Dear colleague,

Lactone units that hold acid reversibly slow the spreading of all the acid, free and bound together, by a factor $1+K$ when the exchange is fast. Two cells are enough to show this, and the model can be solved in closed form.

**The model**

Divide a strip of resist into a left and a right cell, each of width $a$, with closed outer walls. Each cell contains free acid, $F$, and acid bound to lactone units, $B$. I assume that:

- free acid has diffusivity $D$ and bound acid does not move;
- free acid binds at rate $k_{\rm on}$ and bound acid is released at rate $k_{\rm off}$, both constant and equal in the two cells, so the number of vacant sites is treated as fixed;
- no acid is created or lost during the bake.

At equilibrium the ratio of bound to free acid is $K=k_{\rm on}/k_{\rm off}$. The flux between the cell centres is $D$ times the concentration difference divided by $a$, so free acid hops either way at rate $w=D/a^2$.

Write $f=F_L-F_R$ and $b=B_L-B_R$ for the left-right differences, and set $s=2w=2D/a^2$. Then

$$\dot f=-(s+k_{\rm on})f+k_{\rm off}\,b,\qquad \dot b=k_{\rm on}f-k_{\rm off}\,b .$$

**The solution**

Trial solutions proportional to $e^{-\lambda t}$ give

$$\lambda^2-S\lambda+s\,k_{\rm off}=0,\qquad S=s+(1+K)k_{\rm off}.$$

The slower of the two decay rates is

$$\lambda_-=\frac{2s\,k_{\rm off}}{S+\sqrt{S^2-4s\,k_{\rm off}}},$$

and the faster is $\lambda_+=S-\lambda_-$. Now let $k_{\rm off}\to\infty$ at fixed $K$ and $s$. Both terms in the denominator approach $(1+K)k_{\rm off}$, so

$$\lambda_-\to\Gamma=\frac{s}{1+K}=\frac{2}{a^2}\,\frac{D}{1+K}.$$

Without traps the difference decays at $2D/a^2$. The limit is therefore the same two-cell diffusion with $D_{\rm eff}=D/(1+K)$.

To follow the total difference $T=f+b$, start with all the acid in the left cell, already divided between free and bound in the ratio $1:K$. Adding the two rate equations gives $\dot T=-sf$, hence $\dot T(0)=-\Gamma T(0)$, and

$$\frac{T(t)}{T(0)}=\frac{(\lambda_+-\Gamma)e^{-\lambda_-t}+(\Gamma-\lambda_-)e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

In the fast limit the second amplitude vanishes and $T(t)=T(0)e^{-\Gamma t}$.

**What finite exchange does**

Inserting $\lambda=\Gamma$ in the quadratic gives $-K\Gamma^2$, which is negative for $K>0$. So $\Gamma$ lies between the two roots, and $\lambda_-<\Gamma$ at every finite $k_{\rm off}$. To first order in $1/k_{\rm off}$,

$$\lambda_-=\Gamma\left[1-\frac{K s}{(1+K)^2k_{\rm off}}\right].$$

**Numbers**

For a model resist I assume $D=$ 10 nm²/s, $a=$ 10 nm and $K=$ 4. The fast-exchange result is then $D_{\rm eff}=$ 2 nm²/s. The table compares it with the apparent diffusivity $D_{\rm app}=a^2\lambda_-/2$ for three assumed release rates.

| $k_{\rm off}$ (s⁻¹) | $D_{\rm app}$ (nm²/s) | $D_{\rm app}/D_{\rm eff}$ |
|---:|---:|---:|
| 0.1 | 1.492 | 0.7461 |
| 1 | 1.938 | 0.9688 |
| 10 | 1.994 | 0.9968 |

In the last row $D_{\rm app}$ falls short of $D_{\rm eff}$ by 0.319 %; the first-order formula gives 0.320 %.

The apparent diffusivity rises towards the fast-exchange limit as release speeds up, while the first-order formula runs below it and falls clearly short when release is slow. The curves show $D_{\rm app}$ against $k_{\rm off}$ with $D=$ 10 nm²/s, $a=$ 10 nm and $K=$ 4 held fixed, so $k_{\rm on}$ grows in proportion to $k_{\rm off}$.

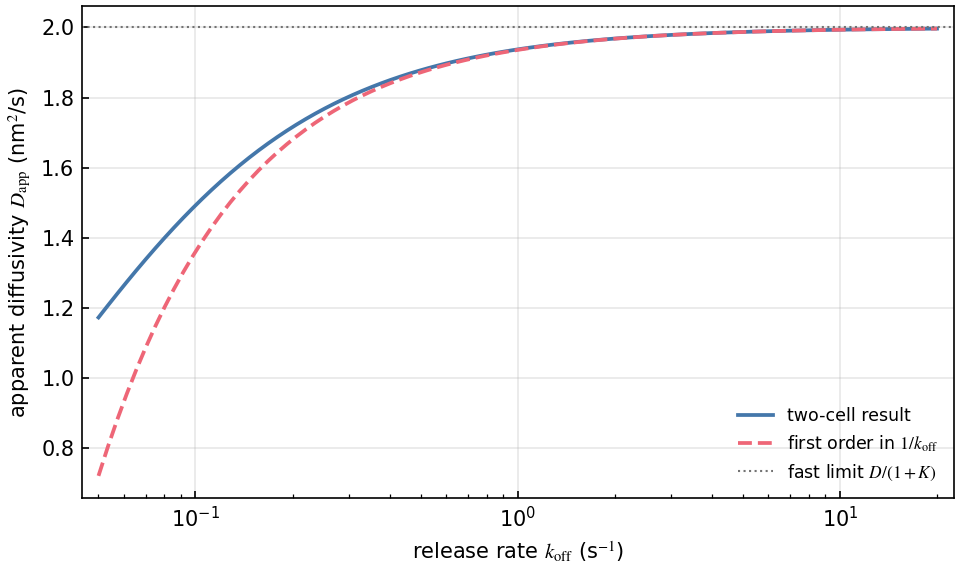

Take a bake of 30 s. With the release rate of the last row, the fraction $T(t)/T(0)$ left at the end is 0.302. The fast limit gives 0.301, and the same film without traps gives 0.00248.

**Comparison with the general statement**

In a continuous film, let $f(x,t)$ and $b(x,t)$ now denote the free and bound concentrations:

$$\partial_t f=D\,\partial_x^2f-k_{\rm on}f+k_{\rm off}b,\qquad \partial_t b=k_{\rm on}f-k_{\rm off}b.$$

For a latent image proportional to $\cos qx$, the derivative term becomes $-Dq^2f$. These are the two-cell equations with $s=Dq^2$, and they coincide with the two-cell case at $q^2=2/a^2$ for every exchange rate. The slow rate therefore tends to $Dq^2/(1+K)$. Any profile built from finitely many such waves, with free and bound acid initially in the ratio $1:K$, then obeys

$$\partial_t(f+b)=\frac{D}{1+K}\,\partial_x^2(f+b)$$

in the fast limit.

For your bake series this has a direct consequence. Under these premises the total acid profile depends on $D$ and $K$ through the quotient $D/(1+K)$. Fitting its spread gives that quotient; separating $D$ from $K$ takes a second measurement, such as the bound-to-free ratio itself.